# Hund's cases (a) and (b): two derivations of the transformation

## Conventions and the result

I take one electronic and vibrational state of a linear molecule, with electron spin $S$ and a definite signed integer projection $\Lambda$ of the electronic orbital angular momentum on the molecular axis. I leave out nuclear spin, set $\hbar=1$ and write energies as wavenumbers. The total angular momentum is $\mathbf J$, and $\mathbf N=\mathbf J-\mathbf S$ is the sum of the nuclear rotation and the electronic orbital angular momentum. The nuclei lie on the axis and carry no angular momentum about it. The projections on the axis are therefore $\Lambda$ for $\mathbf N$, $\Sigma$ for $\mathbf S$ and $\Omega=\Lambda+\Sigma$ for $\mathbf J$. The projection of $\mathbf J$ on the laboratory $Z$ axis is $M$.

The molecule-fixed frame is a right-handed triad $\mathbf e_x,\mathbf e_y,\mathbf e_z$ with $\mathbf e_z$ along the axis. Latin indices label molecule-fixed components, $V_a=\mathbf e_a\cdot\mathbf V$, and $V_\pm=V_x\pm iV_y$. Greek indices label laboratory components. The active rotation $g$, with Euler angles $(\phi,\theta,\chi)$, carries the laboratory axes into the triad.

Two angles fix the axis, and the third, $\chi$, turns the triad about it. I keep $\chi$ as a variable, which enlarges the space of functions, and I select the physical states by the condition $N_z=\Lambda$. The electronic orbital factor $|\Lambda\rangle$ is a fixed function of molecule-fixed coordinates. It is unchanged when nuclei, frame and electrons are rotated together, so $\mathbf N$ and $\mathbf J$ do not act on it. At fixed laboratory positions of the electrons it varies as $e^{-i\Lambda\chi}$. This cancels the factor $e^{i\Lambda\chi}$ of a rotational function with $N_z=\Lambda$, so the complete state is independent of the redundant angle.

Standard angular momentum matrices and Clebsch–Gordan coefficients have Condon–Shortley phases. The coefficients are then real, and they define the 3j symbol through

$$\langle j_1m_1,j_2m_2|jm\rangle=(-1)^{j_1-j_2+m}\sqrt{2j+1}\begin{pmatrix}j_1&j_2&j\\ m_1&m_2&-m\end{pmatrix}.\tag{1}$$

At fixed $\Lambda,S,J,M$, the case (a) basis consists of eigenstates of $S_z$, and the case (b) basis of eigenstates of $\mathbf N^2$. I phase the case (a) kets so that the nonzero matrix elements of the molecule-fixed $J_\pm$ and $S_\pm$ are positive. In case (b) I couple in the order $\mathbf N$ first, $\mathbf S$ second. The result to be derived is

$$|\Lambda NSJM\rangle=\sum_{\Sigma}C_{\Sigma N}\,|\Lambda S\Sigma J\Omega M\rangle,\tag{2}$$

$$C_{\Sigma N}=(-1)^{N-S+\Omega}\sqrt{2N+1}\begin{pmatrix}J&S&N\\ \Omega&-\Sigma&-\Lambda\end{pmatrix},\qquad\Omega=\Lambda+\Sigma.\tag{3}$$

The sum runs over $|\Sigma|\le S$ with $|\Omega|\le J$. The allowed $N$ satisfy $|J-S|\le N\le J+S$ and $N\ge|\Lambda|$.

## First derivation: rotating the spin into the molecular frame

In this route I write both bases as explicit functions of the orientation and expand one in the other.

### Rotational functions

The Wigner matrices are $D^j_{mn}(g)=\langle jm|U(g)|jn\rangle$, with $U(g)=e^{-i\phi j_Z}e^{-i\theta j_Y}e^{-i\chi j_Z}$. By their orthogonality theorem, the functions

$$f^j_{mn}(g)=\sqrt{\frac{2j+1}{8\pi^2}}\;D^{j*}_{mn}(g)\tag{4}$$

are orthonormal with the measure $\sin\theta\,d\phi\,d\theta\,d\chi$, as long as the values of $j$ differ by integers. A rotation $q$ of the system replaces a function $f(g)$ by $f(q^{-1}g)$. The group law and unitarity give

$$f^j_{mn}(q^{-1}g)=\sum_{m'}D^j_{m'm}(q)\,f^j_{m'n}(g).\tag{5}$$

Thus $f^j_{mn}$ transforms as a standard ket $|jm\rangle$ for each $n$. A rotation about the molecular axis shifts $\chi$ and has the generator $-i\partial/\partial\chi$. Since $f^j_{mn}$ varies as $e^{in\chi}$, the index $n$ is the projection on that axis.

### The two bases

The laboratory spin kets $|SM_S\rangle_{\rm lab}$ do not depend on $g$, and $\mathbf N$ does not act on them. By (5), the product $|\Lambda\rangle f^N_{M_N\Lambda}|SM_S\rangle_{\rm lab}$ has $\mathbf N^2=N(N+1)$ and $N_z=\Lambda$, and it exists for $N\ge|\Lambda|$. The laboratory components of $\mathbf N$ and $\mathbf S$ are two commuting ordinary angular momenta, so I couple them directly:

$$|\Lambda NSJM\rangle=|\Lambda\rangle\sum_{M_N,M_S}\langle NM_N,SM_S|JM\rangle\,f^N_{M_N\Lambda}(g)\,|SM_S\rangle_{\rm lab}.\tag{6}$$

For case (a) I need spin kets quantised along $\mathbf e_z$, and I make them by rotating the laboratory kets with the frame:

$$|S\Sigma\rangle_g=U(g)|S\Sigma\rangle_{\rm lab}=\sum_{M_S}D^S_{M_S\Sigma}(g)\,|SM_S\rangle_{\rm lab}.\tag{7}$$

The operator $U(g)$ turns each laboratory spin component into the corresponding molecule-fixed one. The $S_a$ therefore have the standard matrices on the kets (7).

A rotation $q$ of the whole system, spin included, sends $f(g)|S\Sigma\rangle_g$ into

$$f(q^{-1}g)\,U(q)\,|S\Sigma\rangle_{q^{-1}g}=f(q^{-1}g)\,|S\Sigma\rangle_g .$$

The spin ket comes out unchanged, so the generator $\mathbf J$ acts on the function that multiplies it. By (5), a state of definite $J$ and $M$ is

$$|\Lambda S\Sigma J\Omega M\rangle=|\Lambda\rangle\,f^J_{M\Omega}(g)\,|S\Sigma\rangle_g .\tag{8}$$

In (8) the rotational function varies as $e^{i\Omega\chi}$ and the spin ket as $e^{-i\Sigma\chi}$, so the condition $N_z=\Lambda$ reads $\Omega-\Sigma=\Lambda$. For half-integer $S$ both factors change sign under a rotation through $2\pi$, and their product is single-valued.

### Expanding one basis in the other

Unitarity of $D^S$ inverts (7):

$$|SM_S\rangle_{\rm lab}=\sum_\Sigma D^{S*}_{M_S\Sigma}(g)\,|S\Sigma\rangle_g .$$

I insert this and (4) into (6) and obtain

$$|\Lambda NSJM\rangle=|\Lambda\rangle\sqrt{\frac{2N+1}{8\pi^2}}\sum_\Sigma T_\Sigma^*\,|S\Sigma\rangle_g,\tag{9}$$

$$T_\Sigma=\sum_{M_N,M_S}\langle NM_N,SM_S|JM\rangle\,D^N_{M_N\Lambda}(g)\,D^S_{M_S\Sigma}(g).$$

To do the double sum I recognise it as a matrix element in the product of two abstract multiplets $N$ and $S$:

$$T_\Sigma=\langle JM|\,U(g)\otimes U(g)\,|N\Lambda,S\Sigma\rangle .$$

Inserting the complete set of uncoupled kets to the left of the rotation returns the double sum. I now insert the complete set of coupled kets to its right instead. The rotation does not connect different $J$, and within one $J$ its matrix is $D^J$. The ket $|N\Lambda,S\Sigma\rangle$ has total projection $\Omega=\Lambda+\Sigma$, so a single term survives:

$$T_\Sigma=D^J_{M\Omega}(g)\,\langle N\Lambda,S\Sigma|J\Omega\rangle .\tag{10}$$

With (10), each term of (9) is a multiple of the case (a) state (8). The normalisation factor in (9) belongs to $N$ and that in (8) to $J$, which leaves their ratio in the coefficient:

$$C_{\Sigma N}=\sqrt{\frac{2N+1}{2J+1}}\;\langle N\Lambda,S\Sigma|J\Omega\rangle .\tag{11}$$

This is independent of $M$. Equation (1) converts it into

$$C_{\Sigma N}=(-1)^{N-S+\Omega}\sqrt{2N+1}\begin{pmatrix}N&S&J\\ \Lambda&\Sigma&-\Omega\end{pmatrix}.$$

Exchanging the first and third columns multiplies the symbol by $(-1)^{N+S+J}$, and reversing the three projections multiplies it by the same factor. Since $N+S+J$ is an integer, the two factors cancel, and I have (3).

### Inverse

In a product $C_{\Sigma N}C_{\Sigma N'}$ the phases combine to $(-1)^{N-N'}$, which does not depend on $\Sigma$. In $C_{\Sigma N}C_{\Sigma'N}$ they combine to $(-1)^{\Sigma-\Sigma'}$, which does not depend on $N$. The two orthogonality relations of the 3j symbols then give

$$\sum_\Sigma C_{\Sigma N}C_{\Sigma N'}=\delta_{NN'},\qquad\sum_NC_{\Sigma N}C_{\Sigma'N}=\delta_{\Sigma\Sigma'}.$$

So $C$ is a real orthogonal matrix, and its transpose gives the case (a) states in terms of the case (b) states. Its columns are eigenvectors of $\mathbf N^2$, because the states (6) were built with definite $N$.

## Second derivation: diagonalising $\mathbf N^2$ with the molecule-fixed algebra

In this route I use no wavefunctions. I find the commutators of the molecule-fixed components and solve the eigenvalue problem of $\mathbf N^2$ in the case (a) basis.

### Commutators

The components of the $\mathbf e_a$ commute with one another and with the spin. Each $\mathbf e_a$ is a vector under rotations of the whole system, and so are $\mathbf S$ and $\mathbf J$. With repeated indices summed,

$$[J_\mu,V_\nu]=i\epsilon_{\mu\nu\rho}V_\rho\qquad\text{for }\mathbf V=\mathbf e_a,\ \mathbf S,\ \mathbf J.\tag{12}$$

It follows that the scalar products $J_b=\mathbf e_b\cdot\mathbf J$ and $S_b=\mathbf e_b\cdot\mathbf S$ commute with every laboratory component $J_\mu$. In the commutator of $J_a=e_{a\mu}J_\mu$ with $J_b$, what remains is the contribution of the unit vector:

$$[J_a,J_b]=[e_{a\mu},J_b]\,J_\mu=e_{b\nu}\,[e_{a\mu},J_\nu]\,J_\mu=-i\epsilon_{\nu\mu\rho}\,e_{b\nu}e_{a\rho}J_\mu .$$

The last expression is $-i(\mathbf e_a\times\mathbf e_b)\cdot\mathbf J$, and the triad is right-handed. For the spin, the unit vectors pass through the commutator and give $+i(\mathbf e_a\times\mathbf e_b)\cdot\mathbf S$. Finally, $S_b$ commutes with both factors of $e_{a\mu}J_\mu$. Together,

$$[J_a,J_b]=-i\epsilon_{abc}J_c,\qquad[S_a,S_b]=+i\epsilon_{abc}S_c,\qquad[J_a,S_b]=0.\tag{13}$$

The first of these is the anomalous commutation rule.

By (12), $\mathbf e_a\cdot\mathbf J=\mathbf J\cdot\mathbf e_a$, and the same holds for $\mathbf S$ and hence for $\mathbf N$. Completeness of the triad, $e_{a\mu}e_{a\nu}=\delta_{\mu\nu}$, then gives $J_aJ_a=\mathbf J^2$, $S_aS_a=\mathbf S^2$ and $N_aN_a=\mathbf N^2$. All the molecule-fixed components commute with $J_Z$, so $M$ is a spectator, and I drop it in this section.

### The case (a) matrix

Reversing one component turns the anomalous rule into the ordinary one. I define

$$\tilde{\mathbf J}=(J_x,\,-J_y,\,J_z),$$

which obeys $[\tilde J_a,\tilde J_b]=i\epsilon_{abc}\tilde J_c$ and has $\tilde J_\pm=J_\mp$. The ordinary ladder construction applies to $\tilde{\mathbf J}$ and to $\mathbf S$ separately, since they commute. At fixed $J$ the enlarged space is spanned by products $|J\Omega\rangle|S\Sigma\rangle$, and my phase convention reads

$$J_\mp|J\Omega\rangle=\sqrt{J(J+1)-\Omega(\Omega\pm1)}\;|J,\Omega\pm1\rangle,$$

$$S_\pm|S\Sigma\rangle=\sqrt{S(S+1)-\Sigma(\Sigma\pm1)}\;|S,\Sigma\pm1\rangle.\tag{14}$$

Thus $J_-$ raises $\Omega$, while $S_+$ raises $\Sigma$. Squaring $N_a=J_a-S_a$ gives

$$\mathbf N^2=\mathbf J^2+\mathbf S^2-2J_zS_z-(J_-S_++J_+S_-).$$

The last two terms move $\Omega$ and $\Sigma$ by the same step. They conserve $\Lambda=\Omega-\Sigma$, so $\mathbf N^2$ stays within the physical subspace. Labelling the kets there by $\Sigma$, I find a symmetric tridiagonal matrix:

$$\langle\Sigma|\mathbf N^2|\Sigma\rangle=J(J+1)+S(S+1)-2\Omega\Sigma,$$

$$\langle\Sigma+1|\mathbf N^2|\Sigma\rangle=-\sqrt{J(J+1)-\Omega(\Omega+1)}\,\sqrt{S(S+1)-\Sigma(\Sigma+1)}.\tag{15}$$

### Turning the difference into a sum

To diagonalise (15) for general $S$, I write $\mathbf N$ as a sum of two ordinary angular momenta. I reverse its $y$ component as I did for $\mathbf J$:

$$\tilde{\mathbf N}=(N_x,\,-N_y,\,N_z)=\tilde{\mathbf J}+\tilde{\mathbf S},\qquad\tilde{\mathbf S}=(-S_x,\,S_y,\,-S_z).$$

The triple $\tilde{\mathbf S}$ is $\mathbf S$ turned through $\pi$ about the $y$ axis, so it obeys the ordinary rule, and it commutes with $\tilde{\mathbf J}$. Also $\tilde{\mathbf N}^2=\mathbf N^2$ and $\tilde N_z=N_z$. The eigenvalue problem is now the addition of two ordinary angular momenta $J$ and $S$ to a resultant $N$ with projection $\Lambda$.

The Clebsch–Gordan theorem requires kets on which both summands have standard matrices. For $\tilde{\mathbf J}$ the kets $|J\Omega\rangle$ qualify by (14). For the spin I have $\tilde S_z=-S_z$ and $\tilde S_\pm=-S_\mp$, so the ladder elements on $|S\Sigma\rangle$ are negative. An alternating phase removes that sign, and I define

$$|S,m\rangle_\sim=(-1)^{S-\Sigma}\,|S\Sigma\rangle,\qquad m=-\Sigma.\tag{16}$$

To verify the choice I apply the raising operator:

$$\tilde S_+|S,m\rangle_\sim=(-1)^{S-\Sigma+1}\sqrt{S(S+1)-\Sigma(\Sigma-1)}\;|S,\Sigma-1\rangle=\sqrt{S(S+1)-m(m+1)}\;|S,m+1\rangle_\sim .$$

This is the standard element, and that of $\tilde S_-$ follows by taking the adjoint.

### The eigenvectors

The theorem now gives one multiplet for each $N$ from $|J-S|$ to $J+S$. A multiplet contains the projection $\Lambda$ if and only if $N\ge|\Lambda|$. These values of $N$ give the complete spectrum $N(N+1)$ of (15), and the normalised eigenvectors are

$$|N\Lambda\rangle=\eta\sum_\Sigma(-1)^{S-\Sigma}\,\langle J\Omega,S\,{-\Sigma}|N\Lambda\rangle\;|J\Omega\rangle|S\Sigma\rangle.\tag{17}$$

The eigenvalues are distinct, so the remaining freedom in each vector is a phase $\eta$ that does not depend on $\Sigma$. By (1),

$$\langle J\Omega,S\,{-\Sigma}|N\Lambda\rangle=(-1)^{J-S+\Lambda}\sqrt{2N+1}\begin{pmatrix}J&S&N\\ \Omega&-\Sigma&-\Lambda\end{pmatrix},$$

and the total phase in (17) is $\eta\,(-1)^{J+\Lambda-\Sigma}$. The exponent in (3) exceeds this exponent by

$$(N-S+\Omega)-(J+\Lambda-\Sigma)=(N+S-J)-2(S-\Sigma).$$

Since $S-\Sigma$ is an integer, the last term is even. The choice $\eta=(-1)^{N+S-J}$ is therefore independent of $\Sigma$, as required, and it turns (17) into (2) and (3).

## Doublets and the state CN X $^2\Sigma^+$

For $S=\tfrac12$ I write $k=J+\tfrac12$ and $w=\sqrt{k^2-\Lambda^2}$, and I take $k>|\Lambda|$ so that both values of $\Sigma$ occur. I order the rows as $\Sigma=+\tfrac12,-\tfrac12$ and the columns of $C$ as $N=k-1,\,k$. Equations (15) and (3) become

$$\mathbf N^2=\begin{pmatrix}k^2-\Lambda&-w\\-w&k^2+\Lambda\end{pmatrix},\qquad C=\frac1{\sqrt{2k}}\begin{pmatrix}\sqrt{k+\Lambda}&-\sqrt{k-\Lambda}\\ \sqrt{k-\Lambda}&\sqrt{k+\Lambda}\end{pmatrix}.\tag{18}$$

Multiplying out shows that $C^{\mathsf T}\mathbf N^2C$ is diagonal, with entries $k(k-1)$ and $k(k+1)$.

For CN X $^2\Sigma^+$ the term symbol supplies $\Lambda=0$ and $S=\tfrac12$, so that $\Omega=\Sigma=\pm\tfrac12$. Labelling the case (a) kets by $\Omega$, I read from (18)

$$|N=J-\tfrac12\rangle=\frac{|{+\tfrac12}\rangle+|{-\tfrac12}\rangle}{\sqrt2},\qquad|N=J+\tfrac12\rangle=\frac{-|{+\tfrac12}\rangle+|{-\tfrac12}\rangle}{\sqrt2}.\tag{19}$$

Each case (b) state is an equal mixture of $\Omega=+\tfrac12$ and $\Omega=-\tfrac12$ at every $J$.

The superscript $+$ says that the electronic function is even under reflection in a plane containing the axis. Space inversion then acts on (6) through $f^N_{M_N0}$, a multiple of a spherical harmonic, and gives the parity $(-1)^N$. The two states (19) thus have opposite parity. Within this electronic and vibrational state they diagonalise any Hamiltonian that commutes with rotations and inversion.

As the Hamiltonian I take $H=B\mathbf N^2+\gamma\,\mathbf N\cdot\mathbf S$, with rotational constant $B>0$ and spin–rotation constant $\gamma$. Using $2\,\mathbf N\cdot\mathbf S=\mathbf J^2-\mathbf N^2-\mathbf S^2=k^2-1-\mathbf N^2$, I get the case (a) matrix

$$H=\begin{pmatrix}Bk^2-\gamma/2&-(B-\gamma/2)k\\-(B-\gamma/2)k&Bk^2-\gamma/2\end{pmatrix}.\tag{20}$$

Its eigenvalues on the two states (19) are, in the same order,

$$F_1=BN(N+1)+\tfrac12\gamma N,\qquad F_2=BN(N+1)-\tfrac12\gamma(N+1),$$

where each formula takes the $N$ of its own state.

For numbers I use a model $^2\Sigma^+$ state with the assumed constants $B$ = 2 cm⁻¹ and $\gamma$ = 0.01 cm⁻¹, so the energies are the model's and not those of CN. At $J$ = 2.5 the diagonal elements of (20) are 17.995 cm⁻¹ and the off-diagonal elements are -5.985 cm⁻¹. The symmetric combination has $N=2$ and lies at 12.010 cm⁻¹. The antisymmetric combination has $N=3$ and lies at 23.980 cm⁻¹.

## Where spin uncoupling sets in

For a doublet with $\Lambda>0$ I take $H=B\mathbf N^2+A\Lambda S_z$, with spin–orbit constant $A$, no spin–rotation term and no coupling between $\Lambda$ and $-\Lambda$. The spin–orbit term is diagonal in case (a), and the rotational term is diagonal in case (b). With $Y=A/B$ and the Pauli matrices $\sigma_x,\sigma_z$ acting on the two values of $\Sigma$, (18) gives

$$H=Bk^2+\tfrac12B\left[\Lambda(Y-2)\,\sigma_z-2w\,\sigma_x\right].$$

The eigenvalues are

$$E_\pm=Bk^2\pm\tfrac12B\Delta,\qquad\Delta=\sqrt{\Lambda^2(Y-2)^2+4w^2}=\sqrt{4k^2+\Lambda^2Y(Y-4)}.$$

The projectors on the lower eigenstate and on the case (b) state $N=k-1$ are

$$\Pi_-=\frac12\left[1-\frac{\Lambda(Y-2)\sigma_z-2w\sigma_x}{\Delta}\right],\qquad\Pi_b=\frac12\left[1+\frac{\Lambda\sigma_z+w\sigma_x}{k}\right].$$

I measure the case (a) character of the lower state by $P_a$, the larger diagonal element of $\Pi_-$. I measure its case (b) character by $P_b=\operatorname{tr}(\Pi_-\Pi_b)$. These weights are

$$P_a=\frac12\left[1+\frac{\Lambda|Y-2|}{\Delta}\right],\qquad P_b=\frac12\left[1+\frac{2k^2-\Lambda^2Y}{k\Delta}\right].\tag{21}$$

By orthogonality, the upper state has the same weights on the respective partner states. For $|Y|>2$, with $s$ the sign of $Y$, the difference factorises:

$$P_b-P_a=\frac{(2k-\Lambda|Y|)(k+s\Lambda)}{2k\Delta}.$$

The factor $k+s\Lambda$ is positive because $k>\Lambda$. Treating $J$ as continuous, I find that the difference changes sign once, at $J=J_u$ with

$$J_u+\frac12=\frac{|A|\Lambda}{2B}.\tag{22}$$

Below $J_u$ the case (a) weight is the larger, and above it the case (b) weight is the larger. This crossing is my definition of the onset of spin uncoupling.

Equation (21) also gives $4P_b(1-P_b)=\Lambda^2Y^2w^2/(k\Delta)^2$. As $k\to\infty$ at fixed $Y$, both $w/k$ and $\Delta/(2k)$ tend to 1, and so does $P_b$. The weight outside the case (b) state therefore falls off as $\Lambda^2Y^2/(16k^2)$.

For a model $^2\Pi$ state I keep the assumed $B$ and add an assumed $A$ = −50 cm⁻¹. Then $Y$ = -25, and (22) puts the crossing at $J_u$ = 12.0, between the third and fourth rows of the table.

The plot below shows the weights (21) of the lower state for this model, with $\Lambda=1$, $Y$ = -25 and $J$ treated as continuous. The case (a) weight $P_a$ falls steadily as $J$ grows, while the case (b) weight $P_b$ passes through a shallow minimum at low $J$, overtakes $P_a$ at $J_u$ and then approaches 1. The table lists values from these two curves.

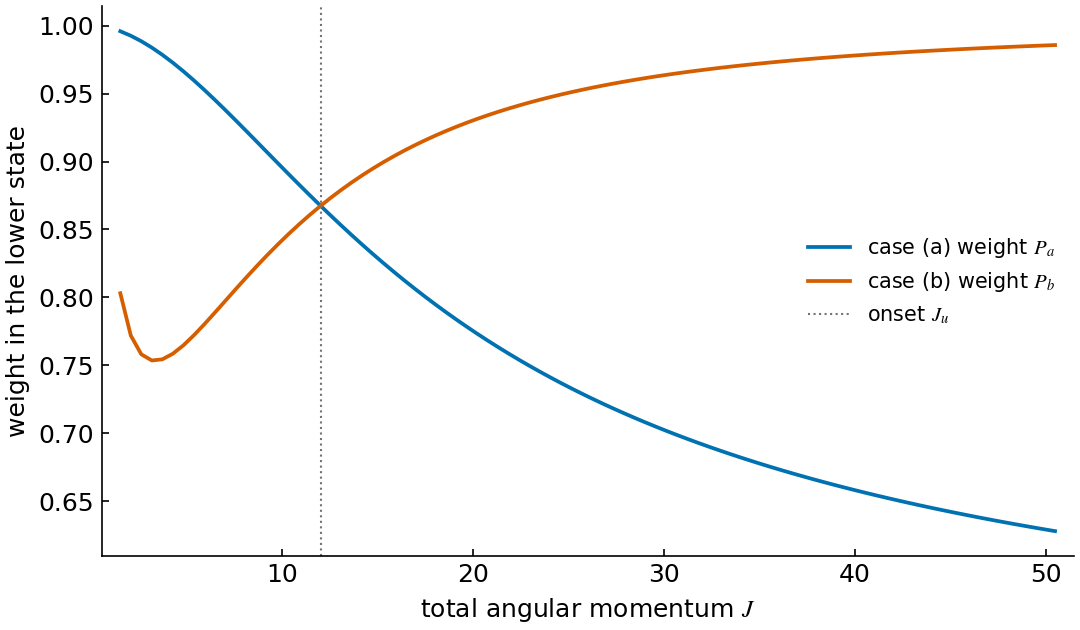

| $J$ | $P_a$ | $P_b$ |
|---|---|---|
| 1.5 | 0.996 | 0.803 |
| 5.5 | 0.958 | 0.774 |
| 11.5 | 0.874 | 0.862 |
| 12.5 | 0.861 | 0.873 |
| 25.5 | 0.731 | 0.952 |
| 50.5 | 0.628 | 0.986 |

## What each route assumes

**Both routes.** I assumed a linear molecule with definite $\Lambda$ and $S$, no nuclear spin, and an orbital factor that is carried along with the frame. I kept the third Euler angle and imposed $N_z=\Lambda$. Neither derivation of (3) used a Hamiltonian, so the transformation is a change of basis that holds for any $A$, $B$ and $\gamma$. It diagonalises $B\mathbf N^2$ provided that $B$ is one number for all the spin components. The onset (22) needs the further premises $S=\tfrac12$, $\Lambda>0$, $|A|>2B$ and $H=B\mathbf N^2+A\Lambda S_z$.

**The first route.** I assumed explicit wavefunctions: the rotational functions (4), and the spin kets (7) made with the same rotation $g$. The tools were the group law, the unitarity and orthogonality of the Wigner matrices, and Clebsch–Gordan coupling of laboratory components. No commutator of molecule-fixed components entered. Because (6) and (8) define both bases with their phases, this route fixes the overall sign of each column of $C$. Coupling in the opposite order, $\mathbf S$ first, would multiply a column by $(-1)^{N+S-J}$.

**The second route.** I assumed the vector commutators (12), a right-handed triad that commutes with the spin, and one state for each set of labels $J,M,\Omega,\Sigma$. The tools were the ladder construction and Clebsch–Gordan coupling of $\tilde{\mathbf J}$ and $\tilde{\mathbf S}$. No Wigner matrix entered. The phases (14) are a convention in this route, and they fix the relative signs within a column. The overall phase $\eta$ is left open by the eigenvalue problem, and I chose it to match the coupling order in (6).

**The link between them.** The two results refer to the same kets if the functions (8) obey (14). For the spin this was shown below (7). For $\mathbf J$, I write a rotation about $\mathbf e_a$ as $q=grg^{-1}$, where $r$ is the same rotation about the corresponding laboratory axis. Then $q^{-1}g=gr^{-1}$, and the group law gives

$$f^J_{M\Omega}(gr^{-1})=\sum_{\Omega'}D^J_{\Omega\Omega'}(r)\,f^J_{M\Omega'}(g).$$

Here the summed index stands second on $D$, whereas in (5) it stands first. To first order in the rotation angle, the matrix of $J_a$ is therefore the transpose of the standard matrix. Transposition keeps the $x$ and $z$ matrices and reverses the $y$ matrix, so $\tilde{\mathbf J}$ has the standard matrices on (8), which is (14).

**Dependence on the spin phases.** If I adopt the kets (16) as the case (a) spin basis, the factor $(-1)^{S-\Sigma}$ leaves (17). With $\eta=1$, the phase in front of $\sqrt{2N+1}$ and the 3j symbol is then $(-1)^{J-S+\Lambda}$, and the off-diagonal elements of (15) become positive. Combining those coefficients with the negative elements of (15) would interchange the two combinations in (19), and would assign $N=J+\tfrac12$ to the $^2\Sigma^+$ state that has $N=J-\tfrac12$. With the matrix elements (14) and (15), the coefficients are those of (3).